Dear colleague,

The interstitials left beyond an amorphous layer come from two sources: silicon atoms knocked inward across its boundary, and implanted ions that take silicon sites. For your arsenic source--drain implant into silicon at 20 keV, I derive their sum twice, first from defect profiles and then from a balance of atoms and sites.

\section*{Conventions and result}

Depth $x$ increases inward from the surface at $x=0$. The amorphous--crystalline interface at the end of the implant is a plane at $x=x_a$, and ``beyond'' means $x>x_a$. Capital $Q$, $J$ and $N_s$ are numbers per unit area.

Let $G(x)$ be the number of silicon displacement events per unit volume, summed over the implant and assigned to the depth at which each displaced atom starts. An event leaves a vacancy at its starting depth and an interstitial at its stopping depth. Thus $G$ is the vacancy profile before recombination and before ions occupy sites. The mean inward distance from start to stop is $\delta>0$.

Let $C_s(x)$ be the concentration of implanted ions that become substitutional. Their number beyond the interface is
\begin{equation}
N_s=\int_{x_a}^{\infty}C_s(x)\,dx .
\label{eq:ions}
\end{equation}
The net excess $Q$ is the number of silicon interstitials minus the number of vacancies beyond $x_a$. An arsenic atom off a lattice site is not counted as a silicon interstitial. The result is
\begin{equation}
Q\simeq \delta\,G(x_a)+N_s ,
\label{eq:result}
\end{equation}
to first order in the recoil distances.

Recombination removes one interstitial and one vacancy, so it leaves $Q$ unchanged if both are beyond $x_a$. I assume that no defects cross $x_a$ between the collisions and the count. I also assume that the amorphous layer regrows as crystal without point defects, with its number of atoms setting the new surface position. The excess beyond $x_a$ is then the excess of the whole regrown crystal.

\section*{First derivation: subtract the defect profiles}

Suppose that the interstitial profile is the vacancy profile moved rigidly inward, $G(x-\delta)$, with $0<\delta<x_a$. Before the ions are counted, the local excess is $G(x-\delta)-G(x)$.

Now add the ions. An ion that enters a vacancy removes that vacancy. An ion that displaces a silicon atom from its site creates an interstitial. Either event raises the difference between interstitials and vacancies by one. The local excess is therefore
\begin{equation}
q(x)=G(x-\delta)-G(x)+C_s(x).
\label{eq:local}
\end{equation}

Integrate this from $x_a$ to infinity, with $G$ integrable. In the first term put $u=x-\delta$, which moves its lower limit to $x_a-\delta$:
\begin{align}
Q&=\int_{x_a-\delta}^{\infty}G(u)\,du-\int_{x_a}^{\infty}G(x)\,dx+N_s \nonumber\\
&=\int_{x_a-\delta}^{x_a}G(x)\,dx+N_s .
\label{eq:strip}
\end{align}
The two long tails cancel except for a strip of width $\delta$ just in front of the interface. If every displaced atom moves inward by $\delta$, the strip contains the starting points of those that cross $x_a$.

Let $G$ be continuously differentiable in the strip, with $|G'|\le M$ there. At a distance $t$ in front of the interface, the mean value theorem gives $|G(x_a-t)-G(x_a)|\le Mt$. Integration over $0<t<\delta$ yields
\begin{equation}
\left|\int_{x_a-\delta}^{x_a}G(x)\,dx-\delta G(x_a)\right|
\le \frac{M\delta^2}{2}.
\label{eq:bound}
\end{equation}
The strip integral is thus $\delta G(x_a)$ to first order in $\delta$, and equation~\eqref{eq:result} follows.

The same profiles show why the amorphous layer matters. Between the surface and $x_a$, the shift produces a deficit equal to the strip integral. If that region stayed crystalline and its defects were included, the deficit would cancel the recoil excess beyond $x_a$. Regrowth removes the deficit from the defect count, and the excess beyond the interface remains.

\section*{Second derivation: balance atoms and sites}

This route does not begin with an interstitial profile. Consider the crystal beyond $x_a$, with a fixed number $S$ of lattice sites per unit area. Before the implant each site holds one silicon atom. Let $J$ be the net number of silicon atoms carried inward through the plane $x_a$ by collisions.

Afterwards there are $N_I$ silicon interstitials and $N_V$ vacancies in the region. Each site holds a silicon atom, holds a substitutional ion or is vacant, so the number of silicon atoms on sites is $S-N_s-N_V$. Conservation of silicon atoms gives
\begin{equation}
S+J=(S-N_s-N_V)+N_I .
\label{eq:atoms}
\end{equation}
Rearrangement gives
\begin{equation}
Q=N_I-N_V=J+N_s .
\label{eq:balance}
\end{equation}
The ion term is now a consequence of site conservation: a site held by arsenic is unavailable to a silicon atom that is still present.

It remains to find $J$. Let $r$ be the signed depth change in one displacement event, positive inward, and let $p(r)$ be its normalised probability density. I take $p$ to be the same at all starting depths from which an atom can cross the interface, and I take $|r|<x_a$. An atom moved several times enters once for each event, because its net crossing is the sum of its separate crossings.

For $r>0$, an atom crosses inward if it starts between $x_a-r$ and $x_a$. For $r<0$, it crosses outward if it starts between $x_a$ and $x_a+|r|$, and it counts negatively. Both cases are contained in
\begin{equation}
J=\int p(r)\left[\int_0^r G(x_a-t)\,dt\right]dr ,
\label{eq:crossing}
\end{equation}
since the inner integral changes sign when its upper limit is negative.

Expand $G(x_a-t)=G(x_a)-tG'(x_a)+\cdots$, with $G$ twice continuously differentiable near the interface. The inner integral becomes $rG(x_a)-r^2G'(x_a)/2+\cdots$. Let $s^2$ be the variance of $r$. Since $\langle r\rangle=\delta$ and $\langle r^2\rangle=\delta^2+s^2$,
\begin{equation}
J=\delta G(x_a)-\frac{\delta^2+s^2}{2}\,G'(x_a)+\cdots ,
\label{eq:second}
\end{equation}
where the omitted terms are of third order in the recoil distances. Keeping the first-order term and inserting it in equation~\eqref{eq:balance} gives equation~\eqref{eq:result} again.

\section*{What the spread of recoils adds}

The second-order term sets a condition on the whole recoil distribution, beyond its mean. On the falling side of the damage profile, define the local decay length $L=-G(x_a)/G'(x_a)>0$. The second-order term divided by the first-order term is
\begin{equation}
\eta=\frac{\delta^2+s^2}{2\delta L}.
\label{eq:eta}
\end{equation}
A small $\delta/L$ does not by itself make $\eta$ small. At fixed $s$ and $L$, $d\eta/d\delta=(1-s^2/\delta^2)/(2L)$, so once $\delta$ is below $s$, reducing it further makes $\eta$ grow. In the limit $\delta=0$ the second-order recoil excess is $s^2G(x_a)/(2L)$, which is positive: more atoms start on the shallow side of the plane than on the deep side, so equal inward and outward jumps still carry a net number inward.

This affects how you would extract $\delta$ from a measured excess. Solving equation~\eqref{eq:result} for the recoil distance gives an apparent value
\begin{equation}
\delta_{\rm app}=\frac{Q-N_s}{G(x_a)}
=\delta+\frac{\delta^2+s^2}{2L}+\cdots .
\label{eq:apparent}
\end{equation}
Through second order, the apparent distance exceeds the true mean.

\section*{A model of your implant}

To put numbers into the formulas, I use Gaussian profiles near and beyond the interface:
\begin{align}
G(x)&=\frac{\nu\Phi}{\sqrt{2\pi}\,\sigma}
\exp\!\left[-\frac{(x-\mu)^2}{2\sigma^2}\right],
\label{eq:damage}\\
C_s(x)&=\frac{f\Phi}{\sqrt{2\pi}\,\sigma_p}
\exp\!\left[-\frac{(x-R_p)^2}{2\sigma_p^2}\right].
\label{eq:dopant}
\end{align}
Here $\Phi$ is the dose, $\nu=E/\varepsilon$ is the number of displacement events per ion of energy $E$, and $f$ is the substitutional fraction. The prefactors normalise the Gaussians over the full depth axis.

The following are all assumed parameters:
\begin{itemize}
\item dose $\Phi$: 10¹⁵ cm$^{-2}$; energy per displacement event $\varepsilon$: 50 eV;
\item damage centre $\mu$: 12 nm; damage width $\sigma$: 9 nm;
\item ion range $R_p$: 20 nm; ion straggle $\sigma_p$: 7 nm; fraction $f$: 0.8;
\item interface depth $x_a$: 35 nm; mean recoil $\delta$: 0.3 nm; recoil spread $s$: 0.4 nm.
\end{itemize}
The numbers below therefore belong to this model.

Integration of equation~\eqref{eq:dopant} and differentiation of equation~\eqref{eq:damage} give
\begin{equation}
N_s=\frac{f\Phi}{2}\,{\rm erfc}\!\left(\frac{x_a-R_p}{\sqrt2\,\sigma_p}\right),
\qquad
L=\frac{\sigma^2}{x_a-\mu}.
\label{eq:modelterms}
\end{equation}
At the interface, $G(x_a)$ is 6.77 × 10²¹ cm$^{-3}$. The recoil term $\delta G(x_a)$ is 2.03 × 10¹⁴ cm$^{-2}$, and the ion term $N_s$ is 1.28 × 10¹³ cm$^{-2}$. Their sum is
\begin{equation}
Q\simeq \mbox{2.16 \times 10^{14} cm}^{-2}.
\end{equation}
The recoil term is the larger of the two in this model.

The decay length is 3.52 nm, and equation~\eqref{eq:eta} gives $\eta$ as 0.118. With the second-order term included, $Q$ becomes 2.40 × 10¹⁴ cm$^{-2}$. For a check without the expansion, let half the events have $r=\delta+s$ and half have $r=\delta-s$. This distribution has the required mean and variance. Equation~\eqref{eq:crossing}, together with $N_s$, then gives 2.41 × 10¹⁴ cm$^{-2}$. The apparent recoil distance through second order is 0.335 nm, against the input mean of 0.3 nm.

The crossing integral for this two-valued distribution is compared with its first- and second-order forms as the mean recoil $\delta$ varies, all divided by $\delta G(x_a)$, with the damage profile and the interface held fixed. At a spread $s$ of 0.4 nm the ratio is smallest near $\delta=s$ and climbs away from the first-order value as $\delta$ is reduced further. Without spread, it approaches 1 instead.

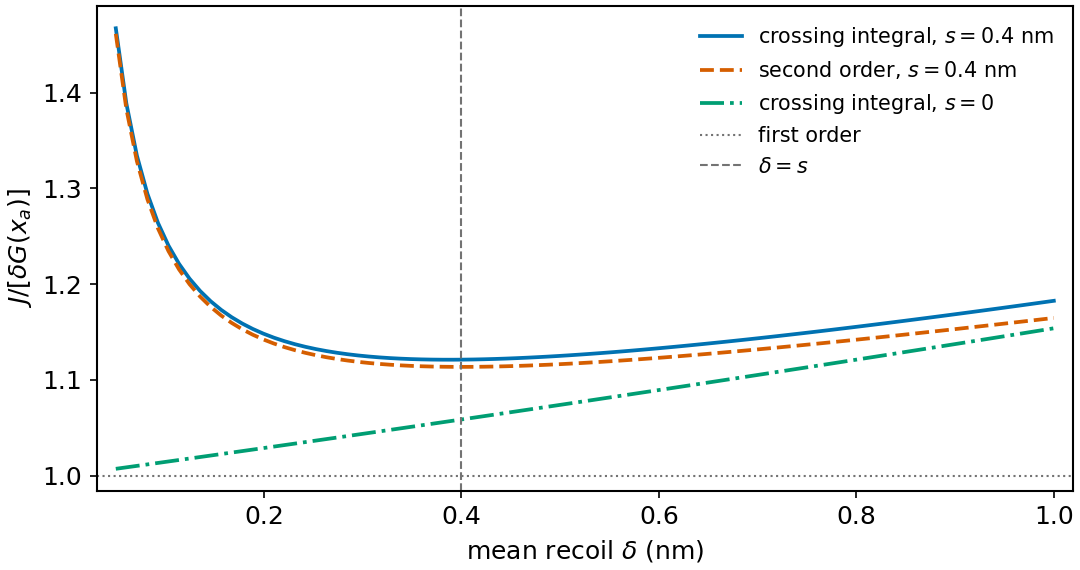

The interface position enters through the steep flank of $G$. For a displacement $h$ of the interface at fixed damage profile,
\begin{equation}
\frac{G(x_a+h)}{G(x_a)}
=\exp\!\left(-\frac{h}{L}-\frac{h^2}{2\sigma^2}\right).
\label{eq:interface}
\end{equation}
If the interface lies 1 nm deeper, the first-order recoil term is multiplied by 0.748. An error in $x_a$ thus passes directly into a value of $\delta$ inferred from the excess.

\section*{What each route assumes}

Both routes use a planar interface, the defect-free regrowth stated above, and no transfer of defects through $x_a$ before the count. Both take $N_s$ from the final positions of the implanted ions. Their other premises differ.

\begin{itemize}
\item \textbf{Profile subtraction} assumes that the interstitial profile is a rigidly shifted copy of the vacancy profile. It needs an integrable $G$ with a bounded slope in the strip of width $\delta$. The first-order result requires $\delta$ to be small compared with the distance over which $G$ changes.
\item \textbf{Atom and site balance} assumes a fixed number of crystal sites beyond $x_a$ and conservation of silicon atoms. The relation $Q=J+N_s$ needs no assumed interstitial profile. Evaluating $J$ requires a common recoil distribution near the interface, and the first-order result requires $\eta\ll1$ with the higher-order terms also small.
\end{itemize}

The routes meet when every event has $r=\delta$. Then $s=0$, and the crossing integral in equation~\eqref{eq:crossing} becomes the strip integral in equation~\eqref{eq:strip}. For a distribution of recoil distances, the interstitial profile before recombination is instead $\int p(r)G(x-r)\,dr$: it is broadened as well as shifted. The mean shift gives $\delta G(x_a)$, and the broadening gives the $s^2$ part of the correction.